# An upper bound on first-order outgassing from a wall

A film on a wall leaves at a rate set by its residence times, and these may be unknown. The initial coverage $N_0$ alone still limits the outgassing rate at every later time $t$:

$$q(t)\le \frac{N_0}{\mathrm e\,t}.$$

The derivation finds the residence time that is worst for a chosen $t$ and shows that no mixture of residence times can do worse.

## Premises and conventions

1. Time starts at $t=0$, when the coverage is $N_0>0$ molecules per unit area. All later times have $t>0$.
2. Each molecule has a fixed residence time $\tau$, with $0<\tau<\infty$. It desorbs with probability $dt/\tau$ in a short time $dt$, independently of the other molecules.
3. A desorbed molecule does not return to the wall, and no new molecules reach the surface from the gas or from the bulk.
4. The temperature is constant, so each $\tau$ stays constant.

The outgassing rate $q(t)$ is the expected number of molecules leaving per unit area and unit time. The symbol $\mathrm e$ is the base of natural logarithms.

The initial coverage is described by a non-negative distribution $\mu$ over residence times. The part of the coverage with residence times in a small interval around $\tau$ is $d\mu(\tau)$, and

$$\int d\mu(\tau)=N_0 .$$

For separate classes of sites, the integral is a sum over classes. For a continuous spread, $d\mu=g(\tau)\,d\tau$ with $g\ge 0$. Both cases, and mixtures of them, are covered.

## Step 1: the rate of one class

Let $n(t)$ be the coverage of molecules that share one residence time $\tau$. Premises 2 and 3 give

$$\frac{dn}{dt}=-\frac{n}{\tau},\qquad n(t)=n(0)\,\mathrm e^{-t/\tau}.$$

The class therefore releases molecules at the rate

$$-\frac{dn}{dt}=n(0)\,\frac{\mathrm e^{-t/\tau}}{\tau}.$$

The time integral of this rate from zero to infinity is $n(0)$, so each molecule is counted once.

## Step 2: the rate of the whole film

The classes desorb independently, so their rates add:

$$q(t)=\int \frac{\mathrm e^{-t/\tau}}{\tau}\,d\mu(\tau).$$

At fixed $t$, this is a sum of non-negative weights $d\mu$ multiplied by the factor

$$f_t(\tau)=\frac{\mathrm e^{-t/\tau}}{\tau}.$$

The remaining task is to find the largest value of $f_t$ over all $\tau$.

## Step 3: the worst residence time

Set $x=t/\tau$. As $\tau$ runs through all positive values, so does $x$, and

$$f_t(\tau)=\frac{1}{t}\,x\,\mathrm e^{-x}.$$

The derivative of the part that depends on $x$ is

$$\frac{d}{dx}\left(x\,\mathrm e^{-x}\right)=(1-x)\,\mathrm e^{-x}.$$

It is positive for $x<1$ and negative for $x>1$. The function rises up to $x=1$ and falls afterwards, so $x=1$ is its single maximum, with value $1/\mathrm e$. Hence

$$f_t(\tau)\le\frac{1}{\mathrm e\,t},\qquad\text{with equality only for }\tau=t.$$

The two sides of the maximum have a direct meaning. Molecules with $\tau\ll t$ have mostly left before $t$. Molecules with $\tau\gg t$ are mostly still present, but each has a small chance per unit time of leaving.

## Step 4: the bound

Because the weights are non-negative, the inequality survives integration:

$$q(t)\le\int\frac{1}{\mathrm e\,t}\,d\mu(\tau)=\frac{N_0}{\mathrm e\,t}.$$

For the case of equality, write the gap as

$$\frac{N_0}{\mathrm e\,t}-q(t)=\int\left[\frac{1}{\mathrm e\,t}-f_t(\tau)\right]d\mu(\tau).$$

The bracket is zero at $\tau=t$ and positive elsewhere. The integral vanishes if and only if no coverage lies outside $\tau=t$. Two consequences follow:

- The coefficient $1/\mathrm e$ cannot be lowered, because a film with the single residence time $\tau=t$ reaches the bound at time $t$.
- One film cannot reach the bound at two different times, because all its molecules would need two different residence times. The curve $N_0/(\mathrm e\,t)$ is the upper envelope of the rates of many possible films.

## Step 5: a film with a broad spread

A continuous example shows how the bound works. Let the coverage be spread evenly in $\ln\tau$ between $\tau_1$ and $\tau_2$:

$$d\mu=\frac{N_0}{L}\,\frac{d\tau}{\tau},\qquad L=\ln\frac{\tau_2}{\tau_1}.$$

If $\tau=\tau_0\,\mathrm e^{E/kT}$ with a common $\tau_0$, then $\ln\tau$ is linear in the desorption energy $E$. The example is then a uniform spread of desorption energies.

The derivative of $\mathrm e^{-t/\tau}/t$ with respect to $\tau$ is $\mathrm e^{-t/\tau}/\tau^2$. The rate is therefore

$$q(t)=\frac{N_0}{L}\int_{\tau_1}^{\tau_2}\frac{\mathrm e^{-t/\tau}}{\tau^2}\,d\tau
=\frac{N_0}{L\,t}\left(\mathrm e^{-t/\tau_2}-\mathrm e^{-t/\tau_1}\right).$$

By Step 4, this rate lies strictly below $N_0/(\mathrm e\,t)$, since the coverage is not concentrated at one residence time.

## Step 6: from the bound to a waiting time

Let the film cover an area $A$ uniformly, and let the released vapour be an ideal gas at temperature $T$. Its throughput, in pressure times volume per unit time, is

$$Q(t)=kT\,A\,q(t)\le\frac{kT\,A\,N_0}{\mathrm e\,t}.$$

Let the chamber have volume $V$ and a constant effective pumping speed $S$ for this vapour. With the film as the only source, the partial pressure $P$ obeys

$$V\frac{dP}{dt}=Q(t)-S\,P .$$

Choose a limit $P_\mathrm{lim}$ for the partial pressure. The upper bound on $Q$ equals $S P_\mathrm{lim}$ at

$$t^*=\frac{kT\,A\,N_0}{\mathrm e\,S\,P_\mathrm{lim}} .$$

The bound falls with time, so $Q(t)\le S P_\mathrm{lim}$ for all $t\ge t^*$. Inserting this into the gas balance gives

$$\frac{d}{dt}\left(P-P_\mathrm{lim}\right)\le-\frac{S}{V}\left(P-P_\mathrm{lim}\right).$$

Multiplying by $\mathrm e^{St/V}$ shows that $(P-P_\mathrm{lim})\,\mathrm e^{St/V}$ cannot increase after $t^*$. Therefore

$$P(t)-P_\mathrm{lim}\le\left[P(t^*)-P_\mathrm{lim}\right]\mathrm e^{-S(t-t^*)/V},\qquad t\ge t^*.$$

If the partial pressure is at or below the limit at $t^*$, it stays there. If it is above the limit at $t^*$, the excess is bounded by an exponential decay with time constant $V/S$.

## Numerical illustration: solvent film on a wafer carrier

A wafer carrier with a wetted area of 0.5 m² stands in a load lock at 295 K. The model film has an assumed initial coverage of 10¹⁵ molecules per cm² and satisfies the premises above. At $t=$ 600 s, the bound gives

$$q_\mathrm{max}=\frac{N_0}{\mathrm e\,t},$$

which is 6.13 × 10¹¹ molecules per cm² and second. The corresponding throughput is 1.25 × 10⁻⁵ Pa m³/s.

The table compares this bound with four model films of the same initial coverage. Their residence times are assumed, and the second is set equal to $t$.

| Residence times | $q(t)$ in molecules/(cm² s) | $q(t)/q_\mathrm{max}$ |
|---|---:|---:|
| All 60 s | 7.57 × 10⁸ | 0.00123 |
| All 600 s | 6.13 × 10¹¹ | 1 |
| All 6000 s | 1.51 × 10¹¹ | 0.246 |
| Even in $\ln\tau$ from 1 s to 10⁵ s | 1.44 × 10¹¹ | 0.235 |

The film with $\tau=t$ reaches the bound. The films with shorter, longer and spread residence times lie below it.

Relative to the bound at the same time, the rates of these four films are plotted against $t$, with single residence times of 60 s, 600 s and 6000 s and the even spread from 1 s to 10⁵ s; the common initial coverage cancels in this ratio. Each film with a single residence time reaches the bound, at a ratio of 1, only at $t=\tau$. The film with the even spread never reaches it and stays close to 0.24 of the bound over the middle of its range of residence times.

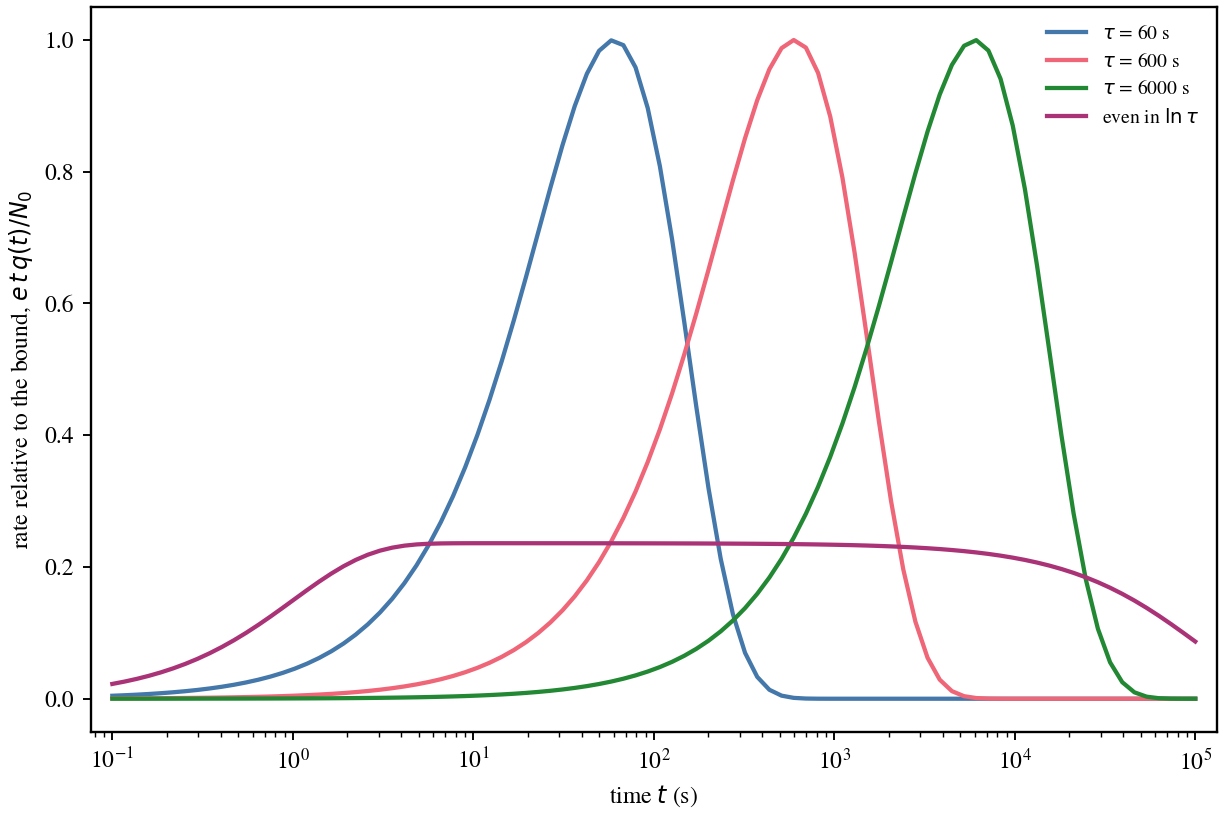

Now take an assumed effective pumping speed of 0.05 m³/s for the solvent vapour and a partial-pressure limit of 10⁻⁴ Pa. The pump removes 5.00 × 10⁻⁶ Pa m³/s at that limit. This is less than the bound on the throughput at 600 s, so the bound does not yet guarantee that the pump can hold the limit. The guarantee begins at

$$t^*=\frac{kT\,A\,N_0}{\mathrm e\,S\,P_\mathrm{lim}},$$

which is 1500 s, or 25.0 minutes. From then on, the throughput of the model film cannot exceed what the pump removes at the limit, whatever its distribution of residence times. Halving the initial coverage or doubling the pumping speed halves this time.